# Pierce faces and perveance for a slit ion source

Dear colleague,

Two questions decide the ideal shape of your B⁺ extraction gap: what current it carries, and how its electrodes must lean to keep the beam edge straight. The six problems below answer both.

**Conventions.** Ions of charge $e$ and mass $M$ move along $+x$ from a flat emitting surface, the meniscus, at $x=0$. I write $U$ for the potential *drop* below the meniscus, so $U(0)=0$ and $U(d)=V_0>0$. The flow is steady, collisionless and non-relativistic, without magnetic forces. The gap contains no electrons. Ions start at rest, and "space-charge-limited" means that the field vanishes at $x=0$. SI units apply in the formulas.

## Problem 1. The planar gap

*Find $U(x)$ and the current density $J$.*

**Solution.** Energy conservation gives the speed $v=\sqrt{2eU/M}$, and continuity gives the charge density $J/v$. Since $U$ is a drop, Poisson's equation reads

$$U''=\frac{J}{\varepsilon_0 v}=K\,U^{-1/2},\qquad K=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}} .$$

Multiply by $U'$ and integrate from the meniscus, where $U=U'=0$:

$$\tfrac14 U'^2=K\,U^{1/2}\quad\Rightarrow\quad U'=2\sqrt K\,U^{1/4}.$$

A second integration gives $\tfrac43U^{3/4}=2\sqrt K\,x$. Setting $U(d)=V_0$ yields $K=\tfrac49V_0^{3/2}/d^2$, hence

$$U=V_0\left(\frac xd\right)^{4/3},\qquad J=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\;\frac{V_0^{3/2}}{d^2}.$$

Gauss's law provides a check. With exit speed $v_0=\sqrt{2e/M}\;V_0^{1/2}$, the speed is $v=v_0(x/d)^{2/3}$ and the transit time is $\int_0^d dx/v=3d/v_0$. The charge per area in the gap is therefore $3Jd/v_0=\tfrac43\varepsilon_0V_0/d$, which equals $\varepsilon_0U'(d)$, as it must for zero field at $x=0$.

## Problem 2. The potential beside the beam

*Let the beam have a straight edge at $y=0$, with vacuum at $y>0$ and no variation along $z$. Which vacuum potential leaves the planar flow undisturbed?*

**Solution.** Inside the beam the field has no $y$ component. The edge carries no surface charge, so both the potential and its normal derivative are continuous there. The vacuum potential must satisfy

$$\nabla^2U=0,\qquad U(x,0)=A\,x^{4/3},\qquad \partial_yU(x,0)=0,\qquad A=V_0\,d^{-4/3}.$$

Take $f(\zeta)=A\,\zeta^{4/3}$ with $\zeta=x+iy$, on the branch that is real for positive $x$. Its real part is harmonic and has the required edge values. The Cauchy–Riemann equations give $\partial_yU=-\operatorname{Im}f'(\zeta)$, which vanishes on the positive real axis because $f'$ is real there. Thus

$$U=A\operatorname{Re}(x+iy)^{4/3}=A\,r^{4/3}\cos\frac{4\theta}{3},$$

where $r$ is the distance from the meniscus edge and $\theta$ is the angle from the downstream beam edge. Holmgren's theorem makes this the one harmonic continuation of these edge data into the connected vacuum region.

## Problem 3. The electrode faces

*Where must the metal stand?*

**Solution.** The face at meniscus potential follows $U=0$. For $r>0$ this requires $\cos(4\theta/3)=0$, and the one root between $0$ and $\pi$ is

$$\theta_P=\frac{3\pi}{8}.$$

This is 67.5° from the beam edge, or 22.5° from the plane of the meniscus. The face leans downstream, towards the extractor.

The extractor face follows $U=V_0$:

$$r(\theta)=\frac{d}{\left[\cos(4\theta/3)\right]^{3/4}},\qquad 0\le\theta<\theta_P .$$

It meets the beam edge at $x=d$ at a right angle, because $\partial_yU=0$ there. Metal along these two curves imposes boundary values that the potential already has, so the solution stands. This takes the faces to follow their curves without end, and the exit plane inside the beam to be an ion-transparent equipotential at $V_0$. A beam with two parallel edges needs the mirror image of both faces on its other side.

## Problem 4. From current density to perveance

*Find the perveance, current divided by $V_0^{3/2}$, for a flat meniscus over a round aperture of radius $a$, and over a slit of width $w$ and length $L$.*

**Solution.** Assume that the planar density $J$ holds over the whole opening. For the circle, multiply by $\pi a^2$:

$$P_0=\frac{4\pi}{9}\,\varepsilon_0\sqrt{\frac{2e}{M}}\left(\frac ad\right)^2 .$$

For the slit, multiply by $wL$:

$$P_s=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\;\frac{wL}{d^2}.$$

The slit formula treats the slit ends like its middle. The straight-edge construction of Problem 3 belongs to the slit; the circular result uses the planar current density alone.

## Problem 5. When is the meniscus flat?

*The plasma delivers ions at the Bohm speed. What gap matches this supply?*

**Solution.** Take cold, singly charged ions of one species, Maxwellian electrons of temperature $T_e$, and the Bohm criterion with the equality sign. At a sheath-edge density $n_s$ the supply is

$$J_p=e\,n_s\,c_B,\qquad c_B=\sqrt{\frac{k_BT_e}{M}} .$$

For the gap itself I keep the premise of Problem 1 and set the entry speed to zero. A planar flow carries the whole supply if $J=J_p$. Solving for $d$,

$$d=\frac{2^{5/4}}{3}\,\lambda_D\left(\frac{eV_0}{k_BT_e}\right)^{3/4},\qquad \lambda_D=\sqrt{\frac{\varepsilon_0k_BT_e}{n_se^2}} .$$

The ion mass has cancelled: at given $n_s$, $T_e$ and $V_0$, the matching gap is the same for every singly charged species. At fixed $T_e$ and $V_0$ it scales as $n_s^{-1/2}$.

## Problem 6. Your B⁺ slit

*Apply the chain to B⁺ of mass 11 amu at an extraction voltage of 20 kV.*

**Solution.** For a model source I assume a gap $d$ of 10 mm, a slit width $w$ of 2 mm and a slit length $L$ of 40 mm. I also assume an electron temperature corresponding to $k_BT_e$ = 5 eV.

**Current.** Problems 1 and 4 give:

| Quantity | Value |
|---|---|
| Current density $J$ | 46.6 mA/cm² |
| Slit perveance $P_s$ | 1.32 × 10⁻⁸ A V$^{-3/2}$ |
| Slit current $P_sV_0^{3/2}$ | 37.3 mA |
| Exit speed $v_0$ | 592 km/s |
| Transit time $3d/v_0$ | 50.6 ns |

**Electrodes.** Both plasma-electrode faces start at the slit edges and make 67.5° with the beam edge. They are held at the meniscus potential. At an assumed height $y$ of 5 mm above the beam edge, the face has advanced to $x=y\cot\theta_P$, which is 2.07 mm. At the same height the extractor curve of Problem 3 lies at $x$ = 10.4 mm. The axial clearance there is 8.32 mm, smaller than the gap at the beam.

How does the clearance between the two faces change with height above the beam edge? The figure shows the axial position $x$ of each face against $y$, for the gap $d$ of 10 mm. Both faces lean downstream, but the plasma-electrode face advances faster, so the clearance narrows steadily away from the beam.

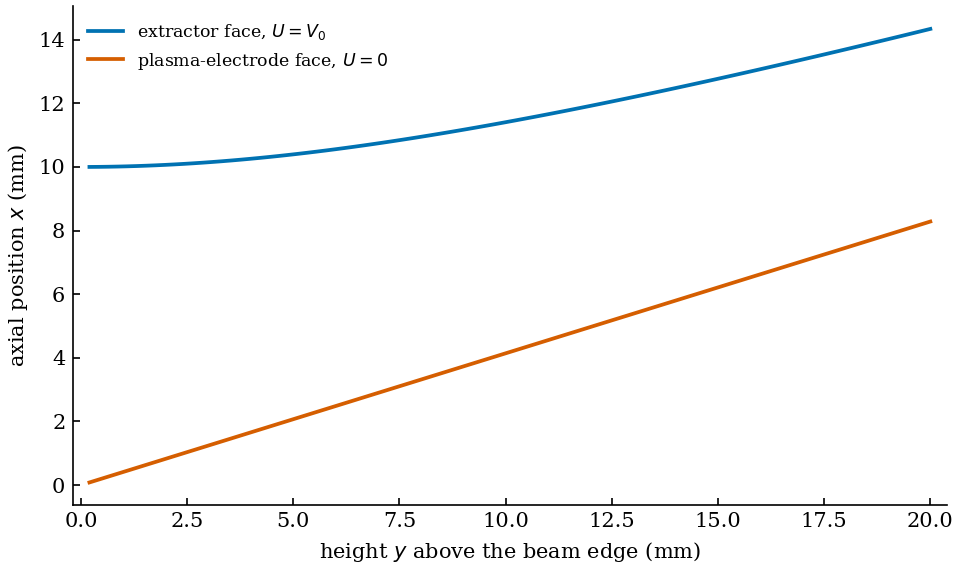

**Plasma.** A flat meniscus requires $n_s=J/(e\,c_B)$, which is 4.39 × 10¹¹ cm⁻³. The entry speed that the gap model sets to zero is 1.1 % of the exit speed.

**Detuning.** Now raise $n_s$ by an assumed factor of 1.2, with $T_e$, $V_0$ and the extractor unchanged. The matching gap shrinks to 9.13 mm, so a meniscus that stays planar must stand 0.871 mm closer to the extractor. The zero equipotential of the new flow starts at the new meniscus edge, parallel to the old one but displaced downstream. The original face no longer lies on it. The angle alone therefore does not secure a straight beam edge: the plasma supply must also place the meniscus where the faces begin.